# Series resistance in capacitance profiling: distortion and divergence of the doping profile

## Premises and conventions

A planar Schottky contact of area $A$ lies on an n-type semiconductor of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The depth $z$ is measured from the metal, $q>0$ is the elementary charge, and the bias $V$ is counted positive in the reverse direction. The band bending at zero bias is a constant $V_{bi}>0$. Alternating quantities vary as $e^{i\omega t}$, with $\omega=2\pi f$. Three premises are used.

- **P1.** The depletion approximation holds. Donors of density $N(z)>0$ are fully ionised, the layer $0<z<W$ is free of carriers, and the material beyond it is neutral. There are no traps, and the edge $W$ follows a small test signal without delay.
- **P2.** The diode is free of leakage. No direct current flows, and the admittance of the junction is $i\omega C$.
- **P3.** A resistance $R_s>0$, independent of bias and frequency, is in series with the junction.

In parallel mode the meter reports the admittance at its terminals as $Y=G_p+i\omega C_p$.

## Problem 1. The undistorted profile

Show that the junction capacitance gives the depletion depth, and that its bias dependence gives the donor density at that depth, for any profile $N(z)$.

**Solution.** The field vanishes at the depletion edge. By Gauss's law its magnitude at depth $z$ is

$$E(z)=\frac{q}{\varepsilon}\int_z^W N(z')\,dz'.$$

The total band bending is the integral of this field. Exchanging the order of the two integrations gives

$$V_{bi}+V=\frac{q}{\varepsilon}\int_0^W zN(z)\,dz,\qquad \frac{dV}{dW}=\frac{qN(W)\,W}{\varepsilon}.$$

The derivative is positive, so $W$ grows with reverse bias. The depletion charge is $Q=qA\int_0^W N\,dz$, so that $dQ/dW=qAN(W)$. In the quotient of the two derivatives the donor density cancels:

$$C=\frac{dQ}{dV}=\frac{\varepsilon A}{W}.$$

Since $d(W^2)/dV=2W\,dW/dV=2\varepsilon/[qN(W)]$, the profile follows from

$$W=\frac{\varepsilon A}{C},\qquad N(W)=\frac{2\varepsilon}{q}\left[\frac{d(W^2)}{dV}\right]^{-1}.\tag{1}$$

## Problem 2. What the meter reports

(a) Find $C_p$ and $G_p$ in terms of $x=\omega R_sC$.

(b) Find the dissipation factor $D=G_p/(\omega C_p)$.

(c) Find the largest value that $C_p$ can take at given $\omega$ and $R_s$.

**Solution.** (a) By P2 no direct voltage drops across $R_s$. The whole applied bias therefore lies across the junction, and $C(V)$ is the function found in Problem 1. The test signal sees the impedance

$$Z=R_s+\frac{1}{i\omega C}=\frac{1+ix}{i\omega C}.$$

Inverting it and multiplying numerator and denominator by $1-ix$ gives

$$Y=\frac{i\omega C}{1+ix}=\frac{\omega C\,(x+i)}{1+x^2}.$$

The imaginary and real parts are

$$C_p=\frac{C}{1+x^2},\qquad G_p=\frac{\omega Cx}{1+x^2}.\tag{2}$$

The reported capacitance is thus smaller than the junction capacitance at every nonzero frequency.

(b) Dividing the two expressions gives $D=x$. The parameter that controls the distortion can be read from the measured admittance at each bias.

(c) Multiplying $C_p$ by $\omega R_s$ gives $x/(1+x^2)$, and

$$\frac12-\frac{x}{1+x^2}=\frac{(1-x)^2}{2(1+x^2)}\ge0.$$

Hence $C_p\le1/(2\omega R_s)$, with equality at $x=1$. For $x>1$ a decrease of $C$ raises $C_p$.

## Problem 3. Apparent depth and apparent doping

The resistance is ignored, and $C_p$ is inserted in (1) in place of $C$. This defines

$$W_a=\frac{\varepsilon A}{C_p},\qquad N_a=\frac{2\varepsilon}{q}\left[\frac{d(W_a^2)}{dV}\right]^{-1}.$$

(a) Express $W_a$ and $N_a$ through $W$, $N(W)$ and $x$.

(b) Determine the sign and size of $N_a$ on both sides of $x=1$.

(c) Find the values of $x$ up to which the relative errors of depth and doping stay within $\delta$ = 0.01.

**Solution.** (a) The first of equations (2) gives at once

$$\boxed{W_a=W(1+x^2)}\tag{3}$$

Before differentiating, the bias dependence of $x$ must be made explicit. Define the length

$$L=\omega R_s\varepsilon A,\qquad\text{so that}\qquad x=\frac{L}{W}.$$

By P3, $L$ is constant during a sweep at fixed frequency. Then

$$W_a=W+\frac{L^2}{W},\qquad \frac{dW_a}{dW}=1-\frac{L^2}{W^2}=1-x^2.$$

The chain rule gives

$$\frac{d(W_a^2)}{dV}=\frac{W_a}{W}\,\frac{dW_a}{dW}\,\frac{d(W^2)}{dV}=(1+x^2)(1-x^2)\,\frac{2\varepsilon}{qN(W)}.$$

Inserting this in the definition of $N_a$ yields

$$\boxed{N_a=\frac{N(W)}{1-x^4}}\tag{4}$$

No assumption about the shape of $N(z)$ entered. The density on the right is the one at the true edge $W$, whereas the result is assigned to the depth $W_a$.

(b) For $x<1$ the denominator lies between 0 and 1, so $N_a$ is positive and larger than $N(W)$. At $x=1$ the derivative $dW_a/dV$ vanishes and $N_a$ diverges: it tends to $+\infty$ as $x$ approaches 1 from below and to $-\infty$ as $x$ approaches 1 from above. For $x>1$ the apparent depth decreases with reverse bias, and $N_a$ is negative although the donor density is positive. For $x\to\infty$ it tends to zero as $-N(W)/x^4$.

Because $W$ grows with reverse bias, $x$ falls along the sweep. A sweep that starts at $x>1$ therefore meets the negative values first, then the divergence once $W$ reaches $L$, and then the positive values.

(c) By (3) the relative depth error is $x^2$. By (4) the relative doping error for $x<1$ is $x^4/(1-x^4)$. The two conditions are

$$x\le\sqrt\delta\quad\text{(depth)},\qquad x\le\left(\frac{\delta}{1+\delta}\right)^{1/4}\quad\text{(doping)}.$$

The limits are 0.100 and 0.315, so the depth sets the stricter one. At the doping limit the depth is already too large by 9.95 %.

## Problem 4. The fold of the apparent profile

(a) Show that $W_a$ has a lower bound and that each larger value belongs to two true depths.

(b) Find $N_a$ as a function of $W_a$, and the form of its divergence.

(c) For uniform doping, find the bias of the divergence and the shape of $1/C_p^2$ as a function of $V$.

**Solution.** (a) From $W_a=W+L^2/W$,

$$W_a-2L=\frac{(W-L)^2}{W}\ge0.$$

No apparent depth is smaller than $2L$. The bound is reached at $W=L$, which is the point $x=1$ and the maximum of $C_p$ found in Problem 2. For $W_a>2L$ the quadratic equation $W^2-W_aW+L^2=0$ has the two positive roots

$$W_\pm=\frac{W_a}{2}(1\pm s),\qquad s=\sqrt{1-\frac{4L^2}{W_a^2}}.$$

Their product is $L^2$. The root $W_+$ therefore has $x<1$ and the root $W_-$ has $x>1$, and the two values of $x$ are reciprocal. A reading of $C_p$ at one bias and one frequency does not distinguish between them, even when $R_s$ is known.

(b) On the two branches

$$x^2=\frac{W_+W_-}{W_\pm^2}=\frac{1\mp s}{1\pm s},\qquad 1-x^4=\pm\frac{4s}{(1\pm s)^2}.$$

Equation (4) becomes

$$N_a=\pm N(W_\pm)\,\frac{(1\pm s)^2}{4s}.$$

As $W_a\to2L$, the quantity $s^2=(W_a-2L)(W_a+2L)/W_a^2$ behaves as $(W_a-2L)/L$. If $N$ is continuous at the depth $L$, the leading term is

$$N_a\simeq\pm\frac{N(L)}{4}\sqrt{\frac{L}{W_a-2L}}.$$

The apparent profile thus consists of a positive and a negative branch, both on the deep side of $2L$. Each diverges as the inverse square root of the distance from that depth. For uniform doping the positive branch falls towards $N$ with increasing $W_a$, so a uniform sample appears to have a donor density that rises towards the surface.

The plot below shows both branches of $N_a/N$ against $W_a/L$ for uniform doping and constant $L$, beginning just above the bound $W_a=2L$ at which they diverge. With increasing $W_a$ the positive branch approaches the true density from above, while the negative branch tends to zero. A sweep that starts at $x>1$ runs along the negative branch towards $2L$ and, once $W$ has passed $L$, returns to larger apparent depths along the positive one.

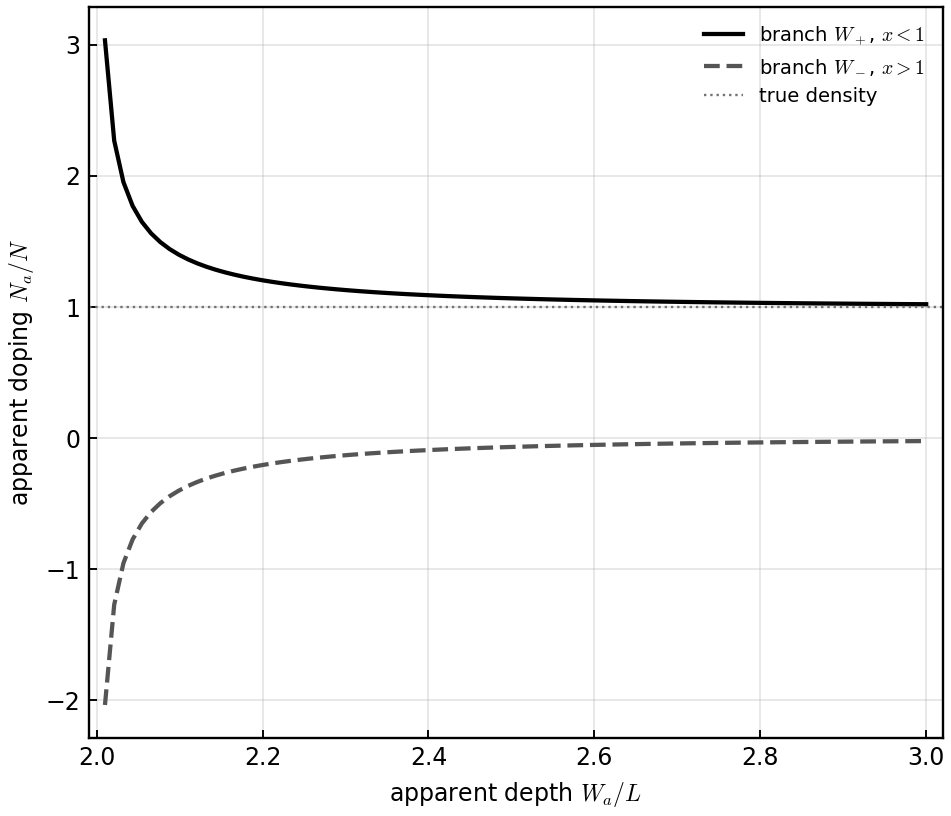

(c) For uniform $N$, Problem 1 gives $W^2=2\varepsilon U/(qN)$ with $U=V_{bi}+V$. Define the voltage $V_L=qNL^2/(2\varepsilon)$, so that $x^2=V_L/U$. The divergence lies at

$$V^*=V_L-V_{bi}=V_{bi}\,(x_0^2-1),\tag{5}$$

where $x_0$ is the value of $x$ at zero bias. It falls at a reverse bias when $x_0>1$. In terms of the zero-bias capacitance $C_0$, this condition is $f>f_c=1/(2\pi R_sC_0)$.

Squaring (3) gives

$$\frac{1}{C_p^2}=\frac{2}{q\varepsilon NA^2}\left(U+2V_L+\frac{V_L^2}{U}\right).$$

The derivative of the bracket is $1-V_L^2/U^2=1-x^4$, in agreement with (4). For large $U$ the curve approaches a straight line with the undistorted slope. That asymptote meets the voltage axis at $V=-(V_{bi}+2V_L)$, so it gives the true doping together with a built-in voltage that is too large by $2V_L$.

## Problem 5. Recovering the true profile

Recover the true quantities (a) from $C_p$ and $G_p$ at one frequency, and (b) from $C_p$ at two frequencies.

**Solution.** (a) Since $D=x$, equations (2) can be inverted at each bias:

$$C=C_p(1+D^2),\qquad R_s=\frac{D}{\omega C}=\frac{G_p}{G_p^2+\omega^2C_p^2}.\tag{6}$$

Equations (3) and (4) then give

$$W=\frac{W_a}{1+D^2},\qquad N(W)=N_a\,(1-D^4).$$

The value of $D$ removes the ambiguity of Problem 4: $D<1$ selects $W_+$ and $D>1$ selects $W_-$. At $D=1$ the last formula is a product of a divergent and a vanishing factor, but (6) is regular there. Correcting the capacitance first and then differentiating according to (1) therefore gives the profile across the whole sweep. The second part of (6) also tests P3, since the resistance obtained from it must then be the same at every bias.

(b) At fixed bias, $W_a=W+\omega^2(R_s\varepsilon A)^2/W$ is a linear function of $\omega^2$ with intercept $W$. Two apparent depths $W_{a1}$ and $W_{a2}$, taken at different angular frequencies $\omega_1$ and $\omega_2$, give

$$W=\frac{\omega_2^2W_{a1}-\omega_1^2W_{a2}}{\omega_2^2-\omega_1^2}.$$

## Problem 6. A resistance that changes with bias

Keep P1 and P2, but let the frequency-independent resistance depend on the depletion depth, with logarithmic derivative $\gamma=d\ln R_s/d\ln W$. Which of the results change?

**Solution.** Equations (2), (3) and (6) involve no derivative with respect to bias, so they hold with the local value of $R_s$. The same is true of the bound $W_a\ge2L$, with the local value of $L$.

The derivative of $x=\omega R_s\varepsilon A/W$ is now

$$\frac{dx}{dW}=(\gamma-1)\frac{x}{W}.\tag{7}$$

Differentiating (3) gives

$$\frac{dW_a}{dW}=1+x^2+2(\gamma-1)x^2=1-(1-2\gamma)x^2.$$

The chain rule of Problem 3 then yields

$$\frac{N(W)}{N_a}=(1+x^2)\left[1-(1-2\gamma)x^2\right]=1-x^4+2\gamma x^2(1+x^2).\tag{8}$$

For $\gamma=0$ this is (4). The divergence now requires $(1-2\gamma)x^2=1$. For $0<\gamma<1/2$ it occurs at a value of $x$ above 1, and where $\gamma\ge1/2$ it cannot occur. The added term is of second order in $x$, and for $\gamma>0$ its sign is opposite to that of the fourth-order term.

## Problem 7. The resistance of a film on an insulator

A uniformly doped n-type film of thickness $d$ and electron mobility $\mu$ lies on an insulator. A mercury dot of radius $a$ forms the Schottky contact, and a concentric ring of inner radius $b$ forms the return contact. The model has these further premises:

- The insulator carries neither conduction nor displacement current, and the return contact has no impedance.
- The film is neutral except for the depletion layer under the dot, and $W<d$.
- The thickness is much smaller than $a$ and $b-a$, and the current in the film is treated as a radial sheet current.
- The charging current enters the film uniformly over the dot, and $R_s$ is the single resistance that dissipates the same power as the film.

Find $R_s$ and $\gamma$, and the dependence of $x$ on the size of the probe.

**Solution.** Outside the dot the sheet resistance is $R_\square=1/(qN\mu d)$. Under the dot the conducting thickness is $d-W$, so the sheet resistance is $R_\square d/(d-W)$. An annulus of radius $r$ and width $dr$ has a resistance equal to the local sheet resistance times $dr/(2\pi r)$.

Let $I$ be the root-mean-square current at the terminals. For $r<a$ the current crossing a circle of radius $r$ is the part collected inside it, $Ir^2/a^2$. For $a<r<b$ it is the whole of $I$. Equating the dissipated powers gives

$$I^2R_s=\frac{R_\square d}{d-W}\int_0^a\left(\frac{Ir^2}{a^2}\right)^2\frac{dr}{2\pi r}+R_\square\int_a^b\frac{I^2\,dr}{2\pi r}.$$

The first integral equals $I^2/(8\pi)$ and the second $I^2\ln(b/a)/(2\pi)$. Hence

$$R_s=R_o+R_u,\qquad R_o=\frac{R_\square}{2\pi}\ln\frac ba,\qquad R_u=\frac{R_\square}{8\pi}\,\frac{d}{d-W}.\tag{9}$$

The outer part $R_o$ is independent of bias. The part under the dot obeys $dR_u/dW=R_u/(d-W)$, so

$$\gamma=\frac{R_u}{R_s}\,\frac{W}{d-W}.\tag{10}$$

Both factors are positive and increase with $W$, so $\gamma$ increases with reverse bias. It tends to zero for $W/d\to0$, and in that limit (8) reduces to (4).

At fixed $b/a$ the resistance does not depend on the size of the probe, while $C$ is proportional to $A=\pi a^2$. At given bias $x$ is therefore proportional to $fa^2$, and halving both radii has the same effect as dividing the frequency by four.

## Problem 8. A mercury-probed silicon film

Apply the model of Problem 7 to a silicon film of thickness $d$ = 1000 nm, with $a$ = 0.4 mm and $b$ = 2 mm. Use the compiled static dielectric constant of silicon at 300 K, $\varepsilon_r$ = 11.7 (Ioffe Institute). Take as assumed parameters $N$ = 5 × 10¹⁶ cm⁻³, $\mu$ = 800 cm²/(V s) and $V_{bi}$ = 0.5 V; the results are those of this model film. The bias is swept from 0 to 3 V at $f$ = 1 MHz.

(a) Hold $R_s$ at its zero-bias value $R_0$, so that P3 applies. Locate the divergence and tabulate the apparent profile.

(b) Repeat the calculation of the apparent doping with the bias dependence (9).

(c) Find the zero-bias reading of the meter and correct it.

(d) Use the lower bound on $W_a$ to find a frequency above which the whole apparent profile lies deeper than the film is thick.

(e) Find the highest frequency at which the uncorrected depth stays within the tolerance $\delta$ of Problem 3 over the sweep, and bound the doping error at that frequency.

**Solution.** (a) The true depletion depth runs from 114 nm at zero bias to 301 nm at the end of the sweep, so $W<d$ throughout. The contact area is 0.503 mm², and $C_0$ = 458 pF.

The sheet resistance is $R_\square$ = 1560 Ω. Equation (9) gives $R_o$ = 400 Ω and, at zero bias, $R_u$ = 70.1 Ω. Their sum is $R_0$ = 470 Ω. It follows that $L$ = 154 nm and $x_0$ = 1.35.

The test frequency exceeds $f_c$ = 740 kHz, so the sweep starts on the negative branch. By (5) the divergence lies at $V^*$ = 0.413 V. There $C_p$ passes through its maximum of 169 pF, and $W_a$ passes through its minimum $2L$ = 307 nm. Equations (3) and (4) give the following values.

| $V$ (V) | $W$ (nm) | $x$ | $W_a$ (nm) | $N_a/N$ |
|---|---|---|---|---|
| 0 | 114 | 1.35 | 321 | −0.428 |
| 0.2 | 135 | 1.14 | 310 | −1.42 |
| 0.6 | 169 | 0.911 | 309 | 3.22 |
| 1.5 | 227 | 0.676 | 331 | 1.26 |
| 3 | 301 | 0.511 | 379 | 1.07 |

The apparent doping changes sign between the second and third rows. The smallest apparent depth exceeds the largest true depth of the sweep, so every point is assigned to a depth that the depletion edge has not reached. The asymptote of $1/C_p^2$ would give a built-in voltage of 2.33 V instead of 0.5 V.

(b) Equations (9), (10) and (8) give these values.

| $V$ (V) | $R_s$ (Ω) | $\gamma$ | $x$ | $N_a/N$ |
|---|---|---|---|---|
| 0 | 470 | 0.0191 | 1.35 | −0.468 |
| 0.2 | 471 | 0.0237 | 1.15 | −1.72 |
| 0.6 | 474 | 0.0319 | 0.920 | 2.61 |
| 1.5 | 480 | 0.0493 | 0.691 | 1.19 |
| 3 | 488 | 0.0782 | 0.531 | 1.02 |

The largest value of $\gamma$ is $\gamma_m$ = 0.0782, at the end of the sweep. It is below $1/2$, so by (7) $x$ falls monotonically, and the factor $1-2\gamma$ is positive and falls as well. The product $(1-2\gamma)x^2$ therefore crosses 1 once. Solving for the crossing gives $W$ = 150 nm, $x$ = 1.03 and a bias of 0.374 V.

The narrowing of the conducting layer thus moves the divergence to a lower bias and leaves the negative branch in place. At the end of the sweep it brings $N_a$ closer to $N$, while the larger $x$ makes the depth error greater.

(c) By (2) the meter reports $C_p$ = 162 pF and $G_p$ = 1.38 mS at zero bias. The dissipation factor is $D$ = 1.35, which exceeds 1 and so identifies the branch $W_-$. Equation (6) returns $C$ = 458 pF and $R_s$ = 470 Ω, and the corrected depth is 114 nm. By Problem 6 the same correction holds at every bias with the variable resistance, so (1) applied to the corrected capacitance returns the uniform density $N$.

(d) Since $R_s\ge R_0$ over the sweep, every apparent depth obeys $W_a\ge2\omega R_0\varepsilon A$. This bound exceeds $d$ when

$$f>\frac{d}{4\pi R_0\varepsilon A},$$

that is, above 3.25 MHz. At such frequencies the uncorrected analysis places the whole profile beyond the lower face of the silicon film.

(e) Equation (10) does not contain the frequency, so $x$ is largest at zero bias at any frequency. The depth condition $x^2\le\delta$ then holds over the whole sweep if

$$f\le\frac{\sqrt\delta}{2\pi R_0C_0}=\sqrt\delta\,f_c,$$

which gives 74.0 kHz. With $x^2\le\delta$ and $0<\gamma\le\gamma_m$, equation (8) is bounded by

$$-\delta^2\le\frac{N}{N_a}-1\le2\gamma_m\,\delta\,(1+\delta).$$

At or below 74.0 kHz, the uncorrected parallel-mode data of the model film therefore give the depth to within 1.0 % and a ratio $N/N_a$ that differs from 1 by at most 0.158 %.